Evanescent transmission through a gas film in hyper-NA imaging

In immersion lithography with a numerical aperture (NA) above 1, the outer diffraction orders travel through the fluid at angles beyond the critical angle of a fluid–gas boundary. If a thin gas film lies across their path, they cross it as evanescent fields. The eight problems below derive the fraction of the power that gets through, the phase that the light acquires and the resulting change in the image. The last problem applies the results to a 10 nm air film at a wavelength of 193 nm.

Model and conventions

The gas film fills the layer 0 < z < g and is unbounded in x and y. Its refractive index is assumed to be 1. The half-spaces on both sides hold the same fluid, with a real index n > 1. All three regions are assumed to be homogeneous, isotropic, non-magnetic and free of absorption. Light arrives from z < 0, and no light returns from the far side.

The light is monochromatic, with vacuum wavelength λ, vacuum wavenumber k₀ = 2π/λ and angular frequency ω = ck₀. Fields are complex amplitudes with the time factor exp(−iωt), and an asterisk marks the complex conjugate. A plane wave travels in the x–z plane at an angle θ to the z axis and is labelled by

s = n sin θ.

A lens of numerical aperture NA delivers waves with s up to NA, so hyper-NA imaging admits waves with s > 1. The polarization is transverse electric (TE): the electric field points along y, parallel to the film. Unless stated otherwise, 1 < s < n.

Problem 1. The waves in the fluid and in the film

Find how the field depends on z in each region. Show that it is evanescent in the film, and give its decay length.

Solution

The fields on the two sides of a boundary have to match at every x. All regions therefore share the x dependence of the incident wave, and s has the same value throughout. Write

Ey = U(z) exp(ik₀sx).

In a region of index m, Maxwell's equations reduce to the Helmholtz equation ∇²Ey + k₀²m²Ey = 0. With a prime for d/dz, this becomes

U″ + k₀²(m² − s²)U = 0.   (1)

In the fluid m = n and the bracket is positive. In the film m = 1 and the bracket is negative. Define two positive numbers,

a = √(n² − s²),   b = √(s² − 1).   (2)

The solutions in the fluid are exp(+ik₀az) and exp(−ik₀az), which travel forward and backward. Here a = n cos θ. The solutions in the film are exp(−κz) and exp(+κz), with

κ = k₀b.

These do not oscillate along z: the field is evanescent, and each of the two solutions changes by a factor e over the decay length 1/κ. The change from travelling to evanescent behaviour occurs at s = 1, which is the critical angle, sin θ = 1/n.

Two relations will be used repeatedly. The first follows from (2), and the second defines u, the film thickness in units of the decay length:

a² + b² = n² − 1,   u = κg = k₀g√(s² − 1).   (3)

Problem 2. Boundary conditions and power flow

State the conditions on U at the two faces of the film. Find the power that flows along z in the fluid and in the film, and show how an evanescent field can carry power.

Solution

Faraday's law, ∇ × E = iωμ₀H, gives the tangential magnetic field

Hx = [i/(ωμ₀)] U′ exp(ik₀sx).

There are no surface currents, so the tangential fields Ey and Hx are continuous. Hence U and U′ are both continuous at z = 0 and at z = g.

The time-averaged Poynting vector has the z component Sz = −½ Re(Ey Hx*). Inserting the two fields gives

Sz = J/(2μ₀c),   J = Im(U*U′)/k₀.   (4)

The reduced flux J is continuous at the boundaries because U and U′ are. It is also constant within each region: its derivative is Im(|U′|² + U*U″)/k₀, and by (1) both terms in the bracket are real. So J has one value for all z.

In the fluid, take U = F exp(ik₀az) + G exp(−ik₀az). The two cross terms in U*U′ add up to a real number and drop out of (4), which leaves

J = a(|F|² − |G|²).   (5)

This is the forward power minus the backward power.

In the film, take U = A exp(−κz) + B exp(κz). Then

U*U′ = κ[−|A|² exp(−2κz) + |B|² exp(2κz) + A*B − AB*].

This time the first two terms are real, and the cross terms carry the flux:

J = 2b Im(A*B).   (6)

A single evanescent wave therefore carries no power along z. If the gas filled the whole half-space z > 0, a bounded field would require B = 0. Then J = 0, and (5) would give |G| = |F|, which is total internal reflection. A film of finite thickness has a second boundary, which generates the B wave. Power crosses the film through the interference of the two evanescent waves, provided that A*B has an imaginary part.

Problem 3. The transmitted and reflected amplitudes

A wave of unit amplitude strikes the film. Find the amplitude t of the transmitted wave at the exit face and the amplitude r of the reflected wave at the entrance face.

Solution

In the two half-spaces the field is

U = exp(ik₀az) + r exp(−ik₀az)   for z < 0,
U = t exp[ik₀a(z − g)]   for z > g.

Start at the exit face, where there is a single wave, and work backward. At z = g the field has U = t and U′ = ik₀at. The combination of exp(−κz) and exp(κz) with this value and this slope is

U = t{cosh[κ(z − g)] + i(a/b) sinh[κ(z − g)]}   for 0 < z < g.   (7)

At the entrance face the argument κ(z − g) equals −u. On the fluid side of that face, U = 1 + r and U′ = ik₀a(1 − r). Matching U, and matching U′ after division by ik₀a, gives

1 + r = t[cosh u − i(a/b) sinh u],
1 − r = t[cosh u + i(b/a) sinh u].

The sum of these equations eliminates r, and their difference then gives r. Introduce the abbreviations

C = (a² + b²)/(2ab),   D = (b² − a²)/(2ab).   (8)

The sum reads 2 = 2t(cosh u + iD sinh u), and the difference reads 2r = −2iCt sinh u. Therefore

t = 1/(cosh u + iD sinh u),   r = −iCt sinh u.   (9)

For g = 0 these give t = 1 and r = 0, as required for an uninterrupted fluid.

Problem 4. The transmittance

Find the fraction T of the incident power that crosses the film, in terms of n, s and k₀g. Verify that energy is conserved and that the flux inside the film equals the transmitted flux.

Solution

By (5), the incident wave carries the flux a and the transmitted wave carries a|t|². The factor a is the same on both sides because the two media are equal, so T = |t|². From (9),

1/T = cosh²u + D² sinh²u = 1 + (1 + D²) sinh²u.

Since (b² − a²)² + 4a²b² = (a² + b²)², the definitions (8) imply 1 + D² = C². Thus

T = 1/(1 + C² sinh²u).   (10)

By (2) and (3), C² = (n² − 1)²/[4(n² − s²)(s² − 1)]. The transmittance of the film for TE light with 1 < s < n is therefore

T = 1/{1 + (n² − 1)² sinh²(k₀g√(s² − 1))/[4(n² − s²)(s² − 1)]}.   (11)

No expansion in the thickness has been made, so (11) holds for every g within the model.

The reflectance follows from (9):

R = |r|² = T C² sinh²u.

Adding (10) gives R + T = T(1 + C² sinh²u) = 1. The power missing from the transmitted wave is reflected back into the first half-space.

For the flux inside the film, split the hyperbolic functions in (7) into exponentials. The coefficients are

A = (t/2)(1 − ia/b) exp(u),   B = (t/2)(1 + ia/b) exp(−u).

Then A*B = (T/4)(1 + ia/b)², whose imaginary part is Ta/(2b). Equation (6) gives J = aT. The interference of the two evanescent waves thus carries the same flux as the transmitted wave.

Problem 5. Trends, limits and a thickness budget

(a) Show that T falls when either g or s increases, and find its limits at the two ends of the range 1 < s < n.
(b) Find the forms of T for thin and for thick films.
(c) Find the largest thickness for which T is at least a required value Tmin, with 0 < Tmin < 1.

Solution

(a) Work with the ratio of reflected to transmitted power, Q = R/T, so that T = 1/(1 + Q). Using b = u/(k₀g) in C gives

Q = C² sinh²u = [(n² − 1)k₀g/(2a)]² (sinh u/u)².   (12)

The series sinh u/u = 1 + u²/6 + … has positive coefficients, so this factor increases with u. Raising g increases both factors in (12). Raising s lowers a and raises u, which again increases both. Hence T falls steadily with g and with s. Among the evanescent orders that a lens admits, the one at the edge of the pupil is attenuated most.

As s approaches 1, u tends to 0 and a² tends to n² − 1, so

T → 1/[1 + (n² − 1)(k₀g)²/4].   (13)

The factor s² − 1 in the denominator of (11) is cancelled by the vanishing sinh², and T stays above zero at the critical angle. As s approaches n, the light arrives at grazing incidence and a tends to 0. Then Q grows without bound, and T tends to 0 for any g > 0.

(b) For u → 0 the factor sinh u/u tends to 1, and (12) gives the thin-film form

Tthin = 1/{1 + (n² − 1)²(k₀g)²/[4(n² − s²)]}.   (14)

The loss 1 − T thus begins with the square of the thickness and has no linear term. Because sinh u/u > 1 for u > 0, Tthin is an upper bound on T.

For u → ∞, sinh²u approaches exp(2u)/4 in ratio, and (10) takes the asymptotic form

T ≈ (4/C²) exp(−2κg).   (15)

In this limit each further thickness 1/(2κ) divides the transmitted power by e.

(c) The requirement T ≥ Tmin is equivalent to C sinh u ≤ √(1/Tmin − 1). Since sinh is an increasing function, it is met for thicknesses up to

gmax = (1/κ) arsinh[√(1/Tmin − 1)/C],   (16)

where arsinh is the inverse of sinh. By part (a), a budget calculated at the largest s in use also covers every smaller s above 1.

Problem 6. The phase, and the wave on the axis

An image is formed by interference, so the phases of the orders are needed as well as their powers. Find the factor by which the film multiplies a transmitted wave, compared with the same wave in uninterrupted fluid. Do this for 1 < s < n and for the axial wave, s = 0.

Solution

Without the film, the wave would cross a layer of fluid of thickness g and reach z = g with the amplitude exp(ik₀ag). With the film it has the amplitude t there. Everywhere beyond the film, the wave is therefore multiplied by

τ = t exp(−ik₀ag) = √T exp(iφ).

The denominator of t in (9) has the positive real part cosh u, and its phase is arctan(D tanh u). Hence

φ = −arctan(D tanh u) − k₀ag.   (17)

With the time factor exp(−iωt), a negative φ corresponds to a shortened optical path. Both T and φ depend on s through s², so the orders at +s and −s receive the same factor.

The matching in Problem 3 did not require b to be real, so (9) also holds for s < 1, with b = i√(1 − s²). For s = 0 we have a = n, b = i and u = ik₀g. Then cosh u = cos(k₀g), sinh u = i sin(k₀g) and D = i(n² + 1)/(2n), which gives

t₀ = 1/{cos(k₀g) − i[(n² + 1)/(2n)] sin(k₀g)}.

The transmittance and the added phase of the axial wave are

T₀ = 1/{1 + (n² − 1)² sin²(k₀g)/(4n²)},   (18)

φ₀ = arctan{[(n² + 1)/(2n)] tan(k₀g)} − nk₀g.   (19)

Equation (19) uses the principal branch of the arctangent and holds for k₀g < π/2, that is, for a film thinner than λ/4.

Problem 7. What the film does to the image

Take the image to be the intensity |Ey|² in the fluid beyond the film, formed by mutually coherent TE waves.

(a) Two orders of equal amplitude at +s and −s form a line pattern. Find the effect of the film on its pitch, its contrast and the width of its bright lines. Assume a threshold model, in which a point counts as exposed if the intensity there exceeds half of the peak intensity obtained without the film.
(b) An axial order is added. Find the effect of the film on the balance of the orders and on the plane of best focus.

Solution

(a) Let each order have the real amplitude E₁. Both fields point along y, so they add as scalars, and both are multiplied by τ. The intensity is

|Ey|² = 4TE₁² cos²(πx/p),   p = λ/(2s).   (20)

The pitch p is the same as without the film. The minima remain zero, so the contrast, defined as (maximum − minimum)/(maximum + minimum), remains 1. The phase φ is common to both orders and drops out. The film acts on this image as a change of dose by the factor T.

The peak without the film is 4E₁², so the threshold is 2E₁². The edges of a bright line satisfy T cos²(πx/p) = 1/2. With 2 cos²y = 1 + cos 2y, this becomes cos(2πx/p) = 1/T − 1 = Q. For Q < 1, the bright line centred on x = 0 has the width

w = (p/π) arccos Q = p/2 − (p/π) arcsin Q.   (21)

Without the film Q = 0 and w = p/2. With it, the bright line narrows by (p/π) arcsin Q. At T = 1/2 the width reaches zero, and for smaller T no point exceeds the threshold. Multiplying the incident dose by 1/T restores the original image.

(b) Let the axial order have the amplitude E₀, with E₀ and E₁ both positive. Define best focus as the plane in which the three waves are in phase at x = 0, and let it lie at z = f without the film. With the film,

Ey = √T₀ E₀ exp[iφ₀ + ik₀n(z − f)] + 2√T E₁ cos(k₀sx) exp[iφ + ik₀a(z − f)].

The squared magnitude is

|Ey|² = T₀E₀² + 4TE₁² cos²(k₀sx) + 4√(T₀T) E₀E₁ cos(k₀sx) cos Φ,

where

Φ = φ − φ₀ − k₀(n − a)(z − f).

This pattern has the pitch λ/s. Apart from an overall factor T₀ in intensity, the film changes it in two ways. First, it multiplies the amplitude of the outer orders, relative to the axial order, by √(T/T₀). Second, it moves the plane in which Φ = 0 by

Δz = (φ − φ₀)/[k₀(n − a)].   (22)

We take the focus to be far enough from the film that the shifted plane still lies in z > g. A negative Δz is a shift toward the incoming light. Refocusing by Δz removes the phase difference for this pitch. A change of dose scales all three orders alike, so it leaves the amplitude factor √(T/T₀) in place.

Problem 8. A 10 nm air film at 193 nm

An air film of thickness g = 10 nm lies in a fluid of index n = 1.64. The wavelength is λ = 193 nm, and the light is TE polarized with s = 1.5. As in the model above, the air has the assumed index 1 and nothing absorbs, so the results are those of this model.

(a) Find the transmittance and the reflectance.
(b) Show how the transmittance varies with s and with g, and find the largest thickness that gives T ≥ 0.99.
(c) Find the changes in the two-beam and three-beam images.

Solution

(a) The angle in the fluid is θ = 66.2°, against a critical angle of 37.6°, so the field in the film is evanescent. Equations (2), (3) and (8) give

k₀ = 0.03256 nm⁻¹,
a = 0.6630,   b = 1.118,
1/κ = 27.5 nm,
u = 0.3640,   sinh²u = 0.1384,
C² = 1.299.

The product of the last two numbers is Q = 0.1798, and (11) gives

T = 1/(1 + 0.1798) = 0.848.

The film transmits 84.8% of the power and reflects 15.2%. It is thinner than one decay length, and most of the light crosses it although the angle is beyond critical. The thin-film form (14) gives the upper bound Tthin = 0.853.

(b) At the fixed thickness of 10 nm, equations (18), (13) and (11) give the following values across the pupil:

s = 0:   T = 0.974
s = 1:   T = 0.957
s = 1.2:   T = 0.942
s = 1.35:   T = 0.918
s = 1.5:   T = 0.848
s = 1.6:   T = 0.619

The fraction of power lost at s = 1.5 is 5.8 times that lost on the axis.

At fixed s = 1.5, equation (11) gives the dependence on thickness:

g = 2 nm:   T = 0.993
g = 5 nm:   T = 0.958
g = 10 nm:   T = 0.848
g = 20 nm:   T = 0.550
g = 50 nm:   T = 0.0786
g = 100 nm:   T = 0.00212

For the last entry, the thick-film form (15) gives 0.00212, which agrees with the full formula to better than 1%.

As s runs from the critical angle, s = 1, toward grazing incidence, s = n, the transmittance (11) falls from the value (13) toward zero, as plotted for five thicknesses from 2 nm to 50 nm at n = 1.64 and λ = 193 nm. The thinnest films transmit almost all the power until s is close to n, whereas the thicker ones reflect a large part of it over the whole range. The vertical line marks s = 1.5, where the curves take the values listed above.

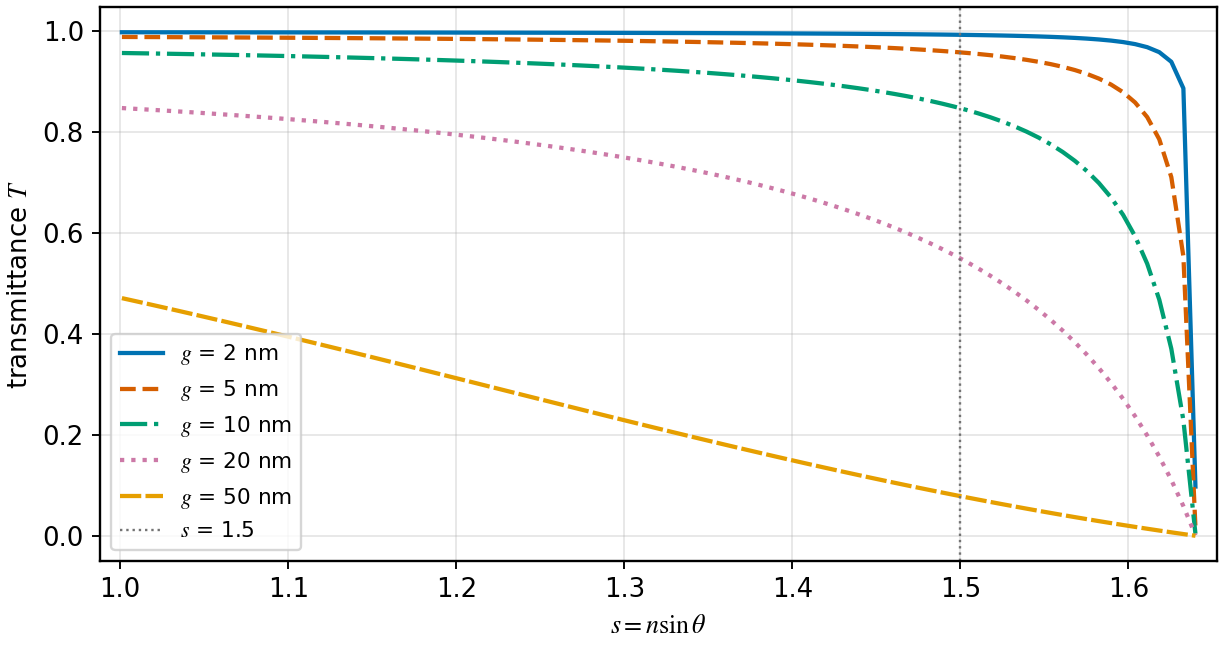

By (16), a transmittance of at least 0.99 requires a film no thicker than gmax = 2.42 nm. The 10 nm film exceeds this budget. The same equation shows that T falls to 1/2 at a thickness of 21.8 nm, where the bright lines of Problem 7(a) cease to exceed the threshold.

(c) The two-beam image has the pitch p = 64.3 nm. Without the film, its bright lines are 32.2 nm wide at the assumed threshold. With the film, (21) gives w = 28.5 nm, a narrowing of 3.70 nm. Raising the incident dose by 18.0% restores the width.

For the three-beam image, of pitch 129 nm, the phases are needed. Here k₀g = 0.3256, which is below π/2, so (19) applies. With D = 0.5466, equations (17) and (19) give

φ = −0.404 rad,   φ₀ = −0.171 rad,   φ − φ₀ = −0.233 rad.

The phase difference has a magnitude of 0.037 of a wave, and (22) converts it to Δz = −7.33 nm. The film therefore multiplies the amplitude of the outer orders, relative to the axial order, by √(T/T₀) = 0.933, and it moves best focus 7.33 nm toward the incoming light.